I need an electrode whose top rises at least 120 pm per volt above the bare film beside it. The model is a laterally clamped piezoelectric film with rough values for lead zirconate titanate, on a deep, elastically isotropic substrate. The film thickens by 150 pm/V throughout, but the substrate sinks under the electrode and takes some of that back. I've just plotted what is left for different substrates.

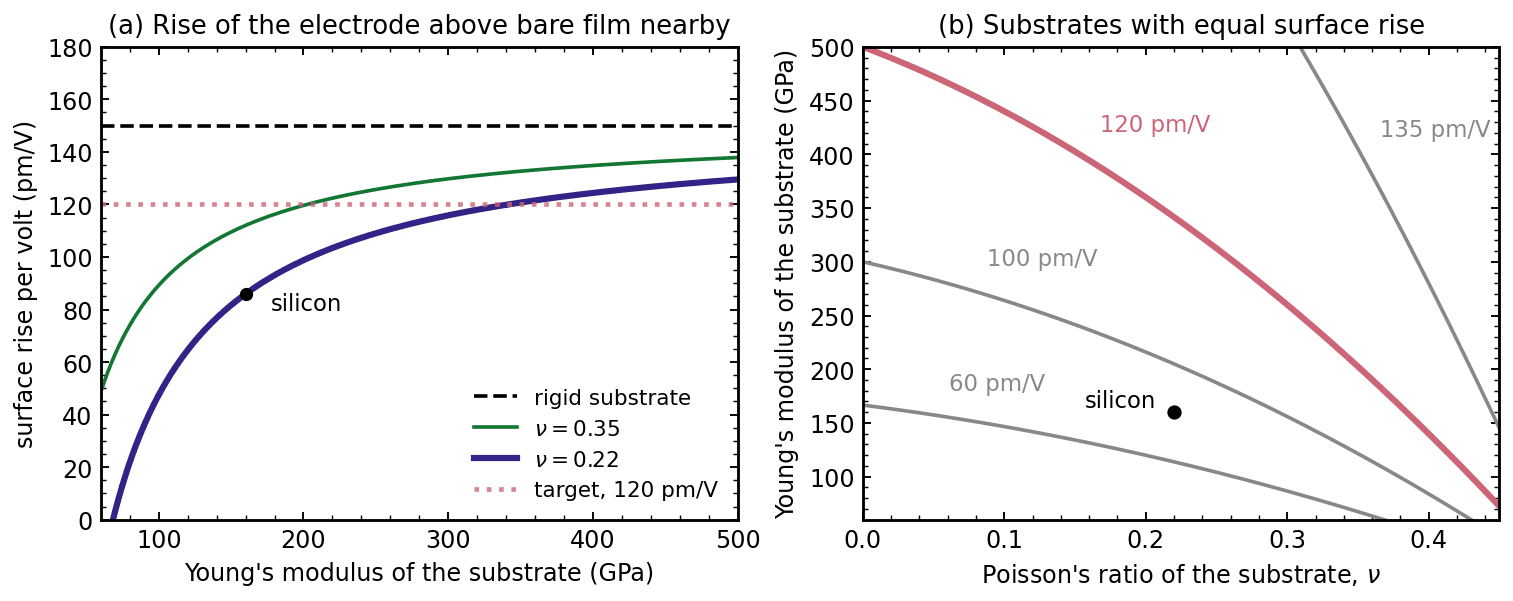

Silicon misses the target, as feared. What catches my eye is the red line in (b): it falls steeply to the right. A substrate with a larger Poisson's ratio $\nu$ can be much softer and still do the job. Why should $\nu$ count for so much?

Idea: with the field along the polarization, the film under the electrode is in tension and pulls the substrate surface inward. The material below is then squeezed in two ways. The vertical squeeze lowers the surface. The sideways squeeze makes the material bulge upward, more so the larger $\nu$ is. For this loading the two should cancel at $\nu=0.5$, the incompressible limit. There, even a soft substrate would not sink, so every line in (b) should head for zero modulus at 0.5, just outside the frame.

Quick test on the red line. I read about 140 GPa at $\nu=0.40$ and about 70 GPa at the right edge, $\nu=0.45$. One more equal step:

$$70-(140-70)=0\ \text{GPa}.$$

It lands where it should. The 135 pm/V line, twice as high at the edge, also runs out at about 0.5 when I repeat the step.

So stiffness alone is the wrong thing to shop by. Two imaginary candidates:

- **A:** 300 GPa, $\nu=0.20$
- **B:** 250 GPa, $\nu=0.35$

I pencil both into (b). Anything above the red line passes, and only one of them is there: B, the softer one. Its margin can be read in (a), from the green curve at 250 GPa down to the dotted line.

And if I have to stay at silicon's $\nu$? The sinking goes as one over Young's modulus. Silicon loses $150-86=64$ pm/V and I can afford 30, so the modulus must grow by a factor $64/30\approx2.1$. The dark blue curve meets the dotted line at just that stiffness.

Rule for the order form: mark the substrate's $\nu$ and modulus in (b), and buy only above the red line. Two conditions go with it. The electrode must be much wider than the film is thick and much smaller than the wafer thickness. And I shouldn't follow the lines down to rubber: a substrate that soft would no longer hold the film sideways, and the 150 pm/V I started from assumes that it does.